Algebraic saturation of a dissociative oxygen pulse

In the oxygen half-cycle of metal atomic layer deposition (ALD) treated here, O₂ dissociates on the metal according to O₂ + 2∗ → 2 O∗, where ∗ is an empty site and O∗ an adsorbed atom. The uptake limits itself because each adsorbed atom removes a site. Throughout, N_s is the number of sites per unit area and θ is the fraction of them that hold an O atom, so that θ = 1 defines saturation. Fluxes and number densities in the gas count O₂ molecules, not atoms. The symbol p denotes the O₂ partial pressure, m the mass of one molecule and k_B Boltzmann's constant. Gas and surface share a constant temperature T.

Problem 1. The rate of arrival

The O₂ is an ideal gas of number density n and pressure p = nk_BT, and the molecules moving toward a flat surface have a Maxwell velocity distribution. Find the number F that strike unit area in unit time.

Solution. Let u be the velocity component directed toward the surface. Its normalized distribution is

f(u) = [m/(2πk_BT)]^(1/2) exp[−mu²/(2k_BT)].

A molecule with u > 0 reaches the surface within a time dt if it starts within a distance u dt. Unit area therefore receives n u f(u) du dt molecules from the velocity interval du. The integral of u exp[−mu²/(2k_BT)] from 0 to ∞ is k_BT/m, so

F = n[k_BT/(2πm)]^(1/2) = p/(2πmk_BT)^(1/2) = n v̄/4,   (1)

where v̄ = [8k_BT/(πm)]^(1/2) is the mean speed. At fixed temperature the flux is proportional to n, and hence to p.

Problem 2. The need for two empty sites

The surface is a connected lattice of M equivalent sites, N of which are occupied, so that θ = N/M. Adopt four premises.

(i) A site holds at most one O atom, and adsorbed atoms do not interact in any other way.

(ii) Each arriving molecule meets one pair of neighbouring sites, chosen at random. If both are empty, it dissociates and fills them with a probability S₀ that is independent of θ. In every other case it returns to the gas.

(iii) The atoms are mobile. They hop to empty neighbouring sites, with equal rates for a hop and its reverse. Hopping is taken to be so fast that the layer is in equilibrium at its current coverage whenever a molecule arrives.

(iv) No adsorbed oxygen desorbs, enters the bulk or is consumed by a reaction during the pulse or the purge that follows it.

Find the probability that a given pair of sites is empty, and derive the rate equation for θ on a large lattice.

Solution. Sequences of hops connect all arrangements of N atoms on the lattice. Since each hop has the same rate as its reverse, detailed balance makes all these arrangements equally probable in equilibrium. Premise (iii) thus erases the correlation that adsorption creates by placing two atoms side by side.

Write C(M, N) for the binomial coefficient. There are C(M, N) arrangements in all. In C(M − 2, N) of them a specified pair is empty, because the N atoms must then lie on the remaining M − 2 sites. The probability of an empty pair is

P = C(M − 2, N)/C(M, N) = (M − N)(M − N − 1)/[M(M − 1)].

Substituting N = Mθ gives

P = (1 − θ)² − θ(1 − θ)/(M − 1).   (2)

In the limit M → ∞ at fixed θ the second term vanishes and θ becomes a continuous variable. An arriving molecule then sticks with probability S₀(1 − θ)², which identifies S₀ as the sticking probability of the clean surface.

Each molecule that sticks delivers two atoms, and by premise (iv) none is lost. The number of atoms per unit area, N_sθ, therefore grows at the rate 2S₀F(1 − θ)². Dividing by N_s,

dθ/dt = κ(1 − θ)²,   κ = 2S₀F/N_s.   (3)

The factor 2 in κ counts the atoms delivered by one molecule, and the exponent 2 counts the empty sites that the molecule needs. The constant κ is an inverse time and equals the rate at which coverage builds up on the clean surface.

Problem 3. Coverage as a function of exposure

(a) Integrate Eq. (3) for a pulse of arbitrary shape, starting from a coverage θ₀ < 1. (b) Specialize to a clean surface at constant pressure and find how the empty fraction decays at long times. (c) For constant pressure, find the time needed to halve the empty fraction, and the share of all incident molecules that an initially clean surface has captured by time t.

Solution. (a) When the pressure varies, κ varies in proportion to it. Define the dimensionless exposure

x = ∫₀ᵗ κ(t′) dt′.

The empty fraction ε = 1 − θ obeys dε/dt = −κε², which is the same as d(1/ε)/dt = κ. The reciprocal of the empty fraction thus grows by the exposure received:

1/(1 − θ) = 1/(1 − θ₀) + x.   (4)

Two pulses with the same time integral of the pressure give the same coverage, whatever their shapes.

(b) For θ₀ = 0, Eq. (4) gives θ = x/(1 + x). At constant pressure x = κt, and

θ = κt/(1 + κt),   1 − θ = 1/(1 + κt).   (5)

The coverage starts with slope κ and reaches 1/2 at t = 1/κ. As t → ∞ the product κt(1 − θ) tends to 1, so the empty fraction decays as 1/(κt). This approach to full coverage by a power of time is what is meant by algebraic saturation. Its origin is visible in Eq. (3): the filling rate per empty site is κε, and it falls as the empty sites lose their empty neighbours.

(c) Going from ε to ε/2 raises 1/ε by 1/ε, which by Eq. (4) takes a time 1/(κε). Each halving therefore takes twice as long as the one before.

By time t, unit area has been struck by Ft molecules and has captured N_sθ/2 of them. The captured share is N_sθ/(2Ft) = S₀θ/(κt). Equation (5) gives θ/(κt) = 1 − θ, so the share is S₀(1 − θ). Apart from the constant S₀, it equals the fraction of sites still empty.

Problem 4. Comparison with first-order uptake

Define a first-order reference surface by the sticking probability S₀(1 − θ₁), with the same S₀, the same N_s and two atoms delivered per captured molecule. Starting from clean surfaces, compare the exposures that the two laws need to reach a prescribed coverage.

Solution. The reference surface obeys dθ₁/dt = κ(1 − θ₁) with the κ of Eq. (3), so both surfaces have the same initial rate. Separating the variables gives

θ₁ = 1 − exp(−x).   (6)

At constant pressure every halving of its empty fraction takes the same time, (ln 2)/κ. Since exp(x) > 1 + x for x > 0, the empty fraction exp(−x) lies below 1/(1 + x) at every positive exposure.

Let x₂ be the exposure at which the two-site law reaches a coverage θ, and x₁ the exposure at which the first-order law does so. Inverting the two solutions,

x₂ = θ/(1 − θ),   x₁ = ln[1/(1 − θ)].   (7)

These formulas give the following values.

Coverage (percent) | x₂ | x₁ | x₂/x₁
50 | 1 | 0.693 | 1.44
90 | 9 | 2.30 | 3.91
99 | 99 | 4.61 | 21.5
99.9 | 999 | 6.91 | 145

At constant pressure, a coverage of 99 percent thus takes κt = 99 under the two-site law, against κt = 4.6 under the first-order law. Each further tenfold reduction of the empty fraction multiplies 1 + x₂ by ten but adds just ln 10 to x₁. The ratio x₂/x₁ = (1 − ε)/[ε ln(1/ε)] grows without bound as ε → 0, because ε ln(1/ε) tends to zero. Conversely, the exposure that brings the reference surface to 99 percent leaves the two-site surface at x₁/(1 + x₁), or 82.2 percent.

How much exposure does it take to fill the last empty sites? The plot shows x₂ and x₁ from Eq. (7) against the empty fraction ε left on an initially clean surface, on logarithmic axes, so that saturation lies toward the left. The two laws nearly agree at low coverage, but as ε falls x₂ grows as 1/ε and x₁ only as ln(1/ε), and at the marked coverage of 99 percent they already differ by a factor of 21.5.

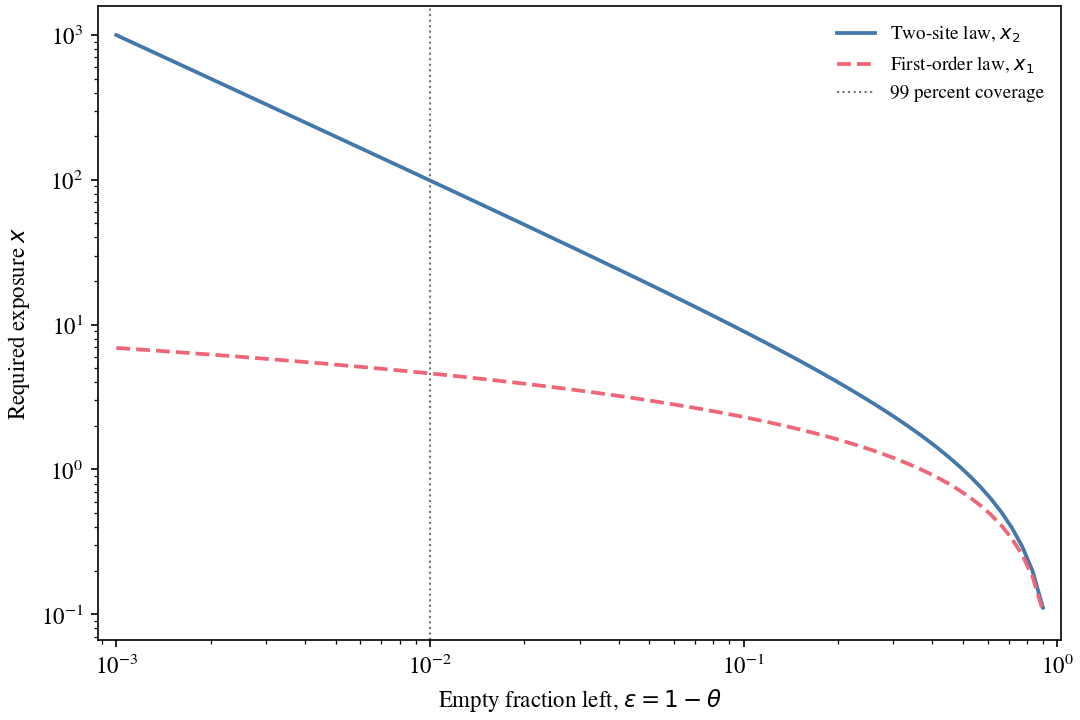

Problem 5. The saturation curve of the growth per cycle

Suppose that the metal-precursor half-cycle removes all the adsorbed oxygen, deposits a fixed number of metal atoms for each O atom removed, and leaves a clean surface. The O₂ pulse has constant pressure and length t. (a) Find the growth per cycle g as a function of t. (b) Doubling t is found to raise g by a fraction r. How far from saturation is the growth at the longer pulse, under each of the two laws?

Solution. (a) Every oxygen pulse starts at θ = 0, and the metal deposited in a cycle is proportional to the coverage that the pulse leaves. Hence g = g∞θ, where g∞ is the growth per cycle at full coverage. With Eq. (5),

g = g∞κt/(1 + κt),   or   t/g = t/g∞ + 1/(κg∞).   (8)

The quantity t/g is a linear function of t. Its slope is 1/g∞, and its slope divided by its intercept is κ. Both parameters can therefore be found from pulses that stop short of saturation.

(b) Let x = κt refer to the shorter pulse. Under the two-site law,

r = g(2t)/g(t) − 1 = 2(1 + x)/(1 + 2x) − 1 = 1/(1 + 2x).

The last expression is the empty fraction after the longer pulse. Under the first-order law,

r = [1 − exp(−2x)]/[1 − exp(−x)] − 1 = exp(−x),

and the empty fraction after the longer pulse is exp(−2x). The relative shortfall in growth is therefore

1 − g(2t)/g∞ = r (two-site law),   1 − g(2t)/g∞ = r² (first-order law).   (9)

Take as an example a gain of 5 percent on doubling. Read with the first-order law, it places the longer pulse within 0.25 percent of saturation. Read with the two-site law, it means that the shorter pulse had x = (1 − r)/(2r) = 9.5 and that the longer one still falls 5 percent short.

Problem 6. A pulse in a flow reactor

A well-mixed chamber of volume V contains a clean metal surface of area A, and its other walls take up no oxygen. A carrier gas maintains a volume flow Q, measured at chamber conditions and taken to be the same at inlet and outlet. The chamber is initially free of O₂. A valve sets the O₂ density in the feed to n₀ for a time t_p and to zero afterwards. Allowing for the filling of the chamber, the purge and the consumption of O₂ by the surface, find the valve time that gives a final coverage θ_f. Find also the coverage that a given valve time produces.

Solution. Let n(t) be the O₂ density in the chamber and n_in(t) that in the feed. The surface removes one molecule for every two atoms it gains, so the balance of molecules reads

V dn/dt = Q(n_in − n) − (AN_s/2) dθ/dt.   (10)

The density cannot rise above n₀, because the right side is not positive at n = n₀. After the valve closes, dn/dt ≤ −n/τ, where τ = V/Q is the residence time. It follows that

n(t) ≤ n₀ exp[−(t − t_p)/τ]   for t ≥ t_p,   (11)

and n tends to zero during the purge.

Now integrate Eq. (10) from t = 0 to ∞. The left side gives zero, since n vanishes at both ends, and what remains is

Q ∫₀^∞ n dt = Qn₀t_p − AN_sθ_f/2.

Let κ₀ be the value of κ at density n₀. By Eqs. (1) and (3), κ(t) = κ₀n(t)/n₀, so the total exposure is

x = κ₀(t_p − θ_f t_s),   t_s = AN_s/(2Qn₀).   (12)

The supply time t_s is the time in which the feed delivers enough molecules to fill every site. Equation (4) holds for any pulse shape, so this exposure must equal θ_f/(1 − θ_f). Solving for the valve time,

t_p = θ_f/[κ₀(1 − θ_f)] + θ_f t_s.   (13)

The first term is the kinetic time, which the surface would need at the constant density n₀. The second is the time needed to feed in the oxygen that ends up adsorbed. The volume has dropped out: the exposure lost while the chamber fills is recovered while it empties.

The relative weight of the two terms is set by the dimensionless number

D = κ₀t_s = S₀Av̄/(4Q),   (14)

which is independent of n₀ and N_s. The kinetic term exceeds the supply term when D < 1/(1 − θ_f). Since the supply term is bounded by t_s and the kinetic term diverges as θ_f → 1, the approach to full coverage remains algebraic for every finite D.

To invert Eq. (13), put y = κ₀t_p and b = 1 + D + y. Multiplication by κ₀(1 − θ_f) gives Dθ_f² − bθ_f + y = 0. The left side equals y at θ_f = 0 and −1 at θ_f = 1, so the smaller root is the one between 0 and 1:

θ_f = 2y/[b + (b² − 4Dy)^(1/2)].   (15)

For D = 0 this reduces to y/(1 + y), the form of Eq. (5).

Equation (12) comes from the balance of molecules and applies to the first-order surface as well. That surface needs the valve time t_p1 = x₁/κ₀ + θ_f t_s, with x₁ and x₂ now evaluated at θ_f. Hence

t_p/t_p1 = 1 + (x₂ − x₁)/(x₁ + Dθ_f).   (16)

This ratio falls steadily from x₂/x₁ at D = 0 toward 1 as D grows, while the difference t_p − t_p1 = (x₂ − x₁)/κ₀ is independent of the flow.

Problem 7. O₂ on ruthenium at 1 mbar

A ruthenium film at T = 550 K is dosed with O₂ (m = 32 amu) in the reactor of Problem 6. The O₂ partial pressure in the feed is p₀ = 1 mbar, that is, 100 Pa. The film area is A = 100 cm², the chamber volume is V = 100 cm³ and the flow is Q = 2000 cm³/s. Represent the film by a model surface that obeys premises (i) to (iv), with an assumed site density N_s = 10¹⁵ cm⁻² and an assumed sticking probability S₀ = 0.01. The results below belong to this model and are not measured properties of ruthenium. The target coverage is 99 percent.

(a) Find the time needed at a constant pressure p₀ under each law. (b) Find the valve time in the reactor, and the coverage obtained if the valve time is chosen from the first-order law instead. (c) Bound the coverage still to be gained after a purge of length t_w = 0.5 s. (d) Repeat the calculation of the valve times for the assumed values S₀ = 0.001 and S₀ = 0.1.

Solution. (a) The feed density is n₀ = p₀/(k_BT) = 1.32 × 10¹⁶ cm⁻³ and the mean speed is v̄ = 603 m/s. Equations (1) and (3) give

F = 1.99 × 10²⁰ cm⁻² s⁻¹,   κ₀ = 3970 s⁻¹.

Half of the sites are filled after 1/κ₀ = 0.252 ms. By Eq. (7) the target is reached after

x₂/κ₀ = 24.9 ms,

whereas the first-order surface reaches it after x₁/κ₀ = 1.16 ms. During the longer of these times 4950 molecules arrive per site. By Problem 3(c), the share of them captured is S₀(1 − θ) = 1.00 × 10⁻⁴.

(b) The supply time is t_s = 1.90 ms, so D = 7.54. Equation (13) gives

t_p = 24.9 ms + 1.88 ms = 26.8 ms.

The kinetic term is the larger one, and the film takes up a share θ_f t_s/t_p of the O₂ fed in, which is 7.0 percent. For the first-order surface the order of the two terms is reversed, and t_p1 = 3.04 ms.

If the valve is opened for t_p1 while the film follows the two-site law, then y = 12.1, and Eq. (15) gives a coverage of 85.0 percent. Under the premises of Problem 5, the growth per cycle then falls short of g∞ by 15 percent instead of the intended 1 percent.

(c) The residence time is τ = 50 ms. Integrating the bound (11) from t_p + t_w to ∞ shows that the exposure still to come is at most

δ = κ₀τ exp(−t_w/τ) = 0.0090.

With the valve time t_p of part (b), the exposure at the end of the purge is therefore at least x₂ − δ. The coverage at that moment lies below its final value by at most

x₂/(1 + x₂) − (x₂ − δ)/(1 + x₂ − δ) = δ/[(1 + x₂)(1 + x₂ − δ)] = 9.0 × 10⁻⁷.

This is less than a thousandth of the empty fraction allowed by the target, so the valve time from Eq. (13) meets the target to that accuracy with the stated purge.

(d) Both κ₀ and D are proportional to S₀, while t_s is independent of it. Equations (13), (14) and (16) give:

S₀ | D | t_p (ms) | t_p1 (ms) | t_p/t_p1
0.001 | 0.754 | 251 | 13.5 | 18.6
0.01 | 7.54 | 26.8 | 3.04 | 8.82
0.1 | 75.4 | 4.37 | 2.00 | 2.19

In all three cases D is below 1/(1 − θ_f), so the kinetic term makes up more than half of t_p. The ratio of the valve times falls as S₀ rises, because the supply term common to both laws gains weight. The exposure that the model ruthenium surface must receive is the same in every row: x = 99 for 99 percent coverage, which is 21.5 times the 4.6 required by first-order uptake.